# Davydov splitting of the $A_g$, $B_{3g}$ stretch pair in crystalline I$_2$: limits and scaling

## Problem

A model of crystalline I$_2$ has two molecules per primitive cell, each centred on an inversion centre. Their axes are $\mathbf n_{1,2}=(0,\pm\sin\theta,\cos\theta)$, and the reflection $y\to-y$, combined with a translation, exchanges the two sublattices. The factor group is $D_{2h}$, with $B_{3g}$ transforming as $yz$. The vibration is harmonic, and the nondegenerate stretch couples to no other mode.

Find (a) the $k=0$ frequencies, (b) the regimes of the shift and the coupling, (c) the effect of unequal sites, (d) the intensities, (e) the distance scaling and (f) the numbers.

## (a) The two components

Let $Q_{sR}$ be the mass-weighted stretch coordinate on sublattice $s$ in cell $R$. The isolated molecule has angular frequency $\omega_0$, the static crystal field adds $d$ to $\omega_0^2$, and $J$ is the coefficient of $QQ'$ for a pair. For uniform motion, with $q_s=N^{-1/2}\sum_R Q_{sR}$,

$$V=\tfrac12\omega_c^2(q_1^2+q_2^2)+J_{12}q_1q_2,\qquad \omega_c^2=\omega_0^2+d+J_{11}.$$

Here $J_{11}$ and $J_{12}$ are the sums of $J$ from one molecule to all others on its own sublattice and to all on the other. The exchange symmetry makes the diagonal terms equal, so the modes are $Q_\pm=(q_1\pm q_2)/\sqrt2$ with

$$\omega_\pm^2=\omega_c^2\pm J_{12}.$$

Define $D=d/2\omega_0$, $L_{11}=J_{11}/2\omega_0$ and $L_{12}=J_{12}/2\omega_c$. To first order in the shifts,

$$\omega_\pm=\omega_0+D+L_{11}\pm L_{12},\qquad S=|\omega_+-\omega_-|=2|L_{12}|.$$

The stretch is even under inversion, so both modes are gerade. $Q_+$ is $A_g$. $Q_-$ changes sign under $y\to-y$ and under $z\to-z$, so it is $B_{3g}$. A negative $L_{12}$ puts $A_g$ lower.

## (b) Dimensional analysis: shift and coupling

The quantities $\omega_0^2,d,J_{11},J_{12}$ share one dimension. Hence $\omega_c/\omega_0$ depends on $u=(D+L_{11})/\omega_0$, and $S/\omega_c$ depends on $x=|J_{12}|/\omega_c^2=2|L_{12}|/\omega_c$.

**Shift.** From $\omega_c=\omega_0\sqrt{1+2u}$, with $u>-1/2$:

- Small $|u|$: $\omega_c\simeq\omega_0(1+u-u^2/2)$.
- Large $u$: $\omega_c\simeq\omega_0\sqrt{2u}\,(1+1/4u)$.
- The leading terms $\omega_0$ and $\omega_0\sqrt{2u}$ meet at $u=1/2$.

**Coupling.** Stability requires $x<1$, and

$$\frac{S}{\omega_c}=\sqrt{1+x}-\sqrt{1-x}=x\sqrt{\frac{2}{1+\sqrt{1-x^2}}}.$$

- Small $x$: $S\simeq2|L_{12}|\,(1+x^2/8)$.
- Near instability, with $\eta=1-x\to0$: $S\simeq\omega_c(\sqrt2-\sqrt\eta)$.
- The leading terms $x$ and $\sqrt2$ would meet at $x=\sqrt2$, outside the stable range. Within that range the ratio $S/2|L_{12}|$ rises steadily from 1 towards $\sqrt2$.

## (c) Unequal sites

Let a perturbation separate the site frequencies by $\delta$, with $|\delta|$ and $|L_{12}|$ much smaller than $\omega_c$. Relative to the mean frequency, the first-order matrix is

$$H=\begin{pmatrix}\delta/2&L_{12}\\L_{12}&-\delta/2\end{pmatrix},\qquad S=\sqrt{\delta^2+4L_{12}^2}.$$

The upper eigenvector is proportional to $(2L_{12},\,S-\delta)$. Its squared overlap with $(1,-1)/\sqrt2$ is its share of the $B_{3g}$ pattern:

$$p=\tfrac12-\frac{L_{12}}{S}.$$

For $L_{12}<0$:

| Regime | $S$ | $p$ |
|---|---|---|
| $\lvert\delta\rvert\ll2\lvert L_{12}\rvert$ | $2\lvert L_{12}\rvert+\delta^2/4\lvert L_{12}\rvert$ | $1-\delta^2/16L_{12}^2$ |
| $\lvert\delta\rvert\gg2\lvert L_{12}\rvert$ | $\lvert\delta\rvert+2L_{12}^2/\lvert\delta\rvert$ | $1/2+\lvert L_{12}\rvert/\lvert\delta\rvert$ |

The leading splittings meet at $|\delta|=2|L_{12}|$. The first regime has collective modes, the second has modes localised on one sublattice.

The diagonalisation of $H$ gives the splitting plotted here against the detuning, both in units of $2|L_{12}|$, so that no parameter remains to be fixed. The full result leaves the constant leading term smoothly and approaches the linear one. It departs most from the larger of the two where they meet, and there it exceeds them by a factor of 1.41.

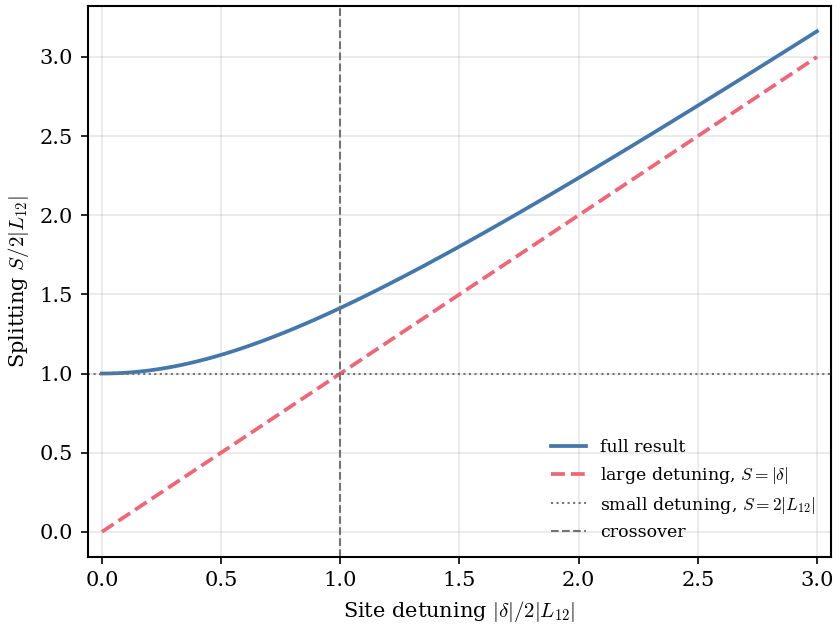

## (d) Oriented-gas intensities

In the oriented-gas model each molecule keeps its own derivatives with respect to $Q$.

**Polar stretch, for comparison.** With dipole derivatives $\boldsymbol\mu_{1,2}=\mu'\mathbf n_{1,2}$, the infrared strengths per cell are $|\boldsymbol\mu_1\pm\boldsymbol\mu_2|^2/2$. These equal $2\mu'^2\cos^2\theta$ along $z$ and $2\mu'^2\sin^2\theta$ along $y$. The polarisations are orthogonal because $|\boldsymbol\mu_1|=|\boldsymbol\mu_2|$.

**I$_2$ stretch.** Inversion symmetry gives $\mu'=0$, so both infrared strengths vanish. The Raman tensors follow from the polarisability derivatives $\alpha_s=a_\perp\mathbf 1+\Delta a\,\mathbf n_s\mathbf n_s^{T}$, with $\Delta a\neq0$. Below, $I$ means a squared tensor component per cell, without frequency or thermal factors:

$$I_{zz}(A_g)=2(a_\perp+\Delta a\cos^2\theta)^2,\qquad I_{yz}(B_{3g})=\tfrac12\Delta a^2\sin^22\theta.$$

The $A_g$ tensor is diagonal, and the $B_{3g}$ tensor has $yz$ and $zy$ elements alone.

**Angle.** For small $\theta$, $I_{yz}\simeq2\Delta a^2\theta^2(1-4\theta^2/3)$. Near $\theta=\pi/2$ the same law holds with $\theta$ replaced by $\pi/2-\theta$. The leading terms meet at $\theta=\pi/4$, where $I_{yz}$ is largest.

**Anisotropy.** Let $r=a_\perp/\Delta a\ge0$ and $0<\theta<\pi/2$. Then

$$\rho=\frac{I_{yz}(B_{3g})}{I_{zz}(A_g)}=\frac{\sin^2\theta\cos^2\theta}{(r+\cos^2\theta)^2}.$$

- Small $r$: $\rho\simeq\tan^2\theta\,(1-2r/\cos^2\theta)$.
- Large $r$: $\rho\simeq(\sin^2\theta\cos^2\theta/r^2)(1-2\cos^2\theta/r)$.
- The leading terms meet at $r=\cos^2\theta$, where $\rho=\tan^2\theta/4$.

## (e) Distance scaling

Consider one pair in the limit $\theta=0$, with one molecule from each sublattice, both on a line along $z$ at separation $z$. Keep only the dipole derivative $\mu'$ and the axial quadrupole derivative $\Theta'$, where $\Theta=\sum_i q_iz_i^2$ for charges on the axis. The potential derivative of one molecule is $\phi=(\mu'/z^2+\Theta'/z^3)/4\pi\varepsilon_0$, so

$$J=\mu'\frac{d\phi}{dz}+\frac{\Theta'}2\frac{d^2\phi}{dz^2}
=\frac1{4\pi\varepsilon_0}\left(-\frac{2\mu'^2}{z^3}+\frac{6\Theta'^2}{z^5}\right).$$

The terms cancel at $z_\times=\sqrt3\,|\Theta'/\mu'|$.

- For $z\ll z_\times$, the quadrupole term is multiplied by $1-z^2/z_\times^2$.
- For $z\gg z_\times$, the dipole term is multiplied by $1-z_\times^2/z^2$.

Dipole coupling thus scales as $(d\mu/dQ)^2/z^3$. For I$_2$, $\mu'=0$ sends $z_\times$ to infinity, and this pair coupling scales as $\Theta'^2/z^5$ at every $z$.

## (f) Numbers for the I$_2$ model

Frequencies are given as wavenumbers $\omega/2\pi c$. Assumed parameters are $\omega_0$ = 210 cm$^{-1}$, $D$ = −25 cm$^{-1}$, $L_{11}$ = −5 cm$^{-1}$, $L_{12}$ = −5 cm$^{-1}$, $\delta$ = 4 cm$^{-1}$ for part (c) alone, $\theta$ = 30° and $r$ = 0.2.

| Quantity | Value |
|---|---|
| $u$ | −0.143 |
| $\omega_c$ | 177.5 cm$^{-1}$ |
| $x$ | 0.0563 |
| $A_g$, from the square root | 172.4 cm$^{-1}$ |
| $B_{3g}$, from the square root | 182.4 cm$^{-1}$ |
| $A_g$, first order | 175.0 cm$^{-1}$ |
| $B_{3g}$, first order | 185.0 cm$^{-1}$ |
| $S$ with equal sites | 10.004 cm$^{-1}$ |
| Crossover $\lvert\delta\rvert$ | 10.0 cm$^{-1}$ |
| $S$ with detuning $\delta$ | 10.8 cm$^{-1}$ |
| Upper-mode share $p$ | 0.964 |
| Crossover $r$ | 0.750 |
| $\rho$ | 0.208 |

The model lies in the small-$x$, small-$\delta$ and small-$r$ regimes.

For the pair in (e), take an iodine mass of 126.90 amu, hence a reduced mass $m$ of half that value. Assume $d\Theta/dR=es$ for bond length $R$, with $s$ = 1 Å, and a separation $z$ = 5 Å. Since $Q=\sqrt m\,(R-R_0)$, with $R_0$ the equilibrium length,

$$\frac{J}{2\omega_c}=\frac{6e^2s^2}{4\pi\varepsilon_0\,m z^5}\,\frac1{2\omega_c},$$

which corresponds to 0.334 cm$^{-1}$. This is positive and smaller than a tenth of $|L_{12}|$. One such pair therefore supplies neither the sign nor the size of the assumed $L_{12}$.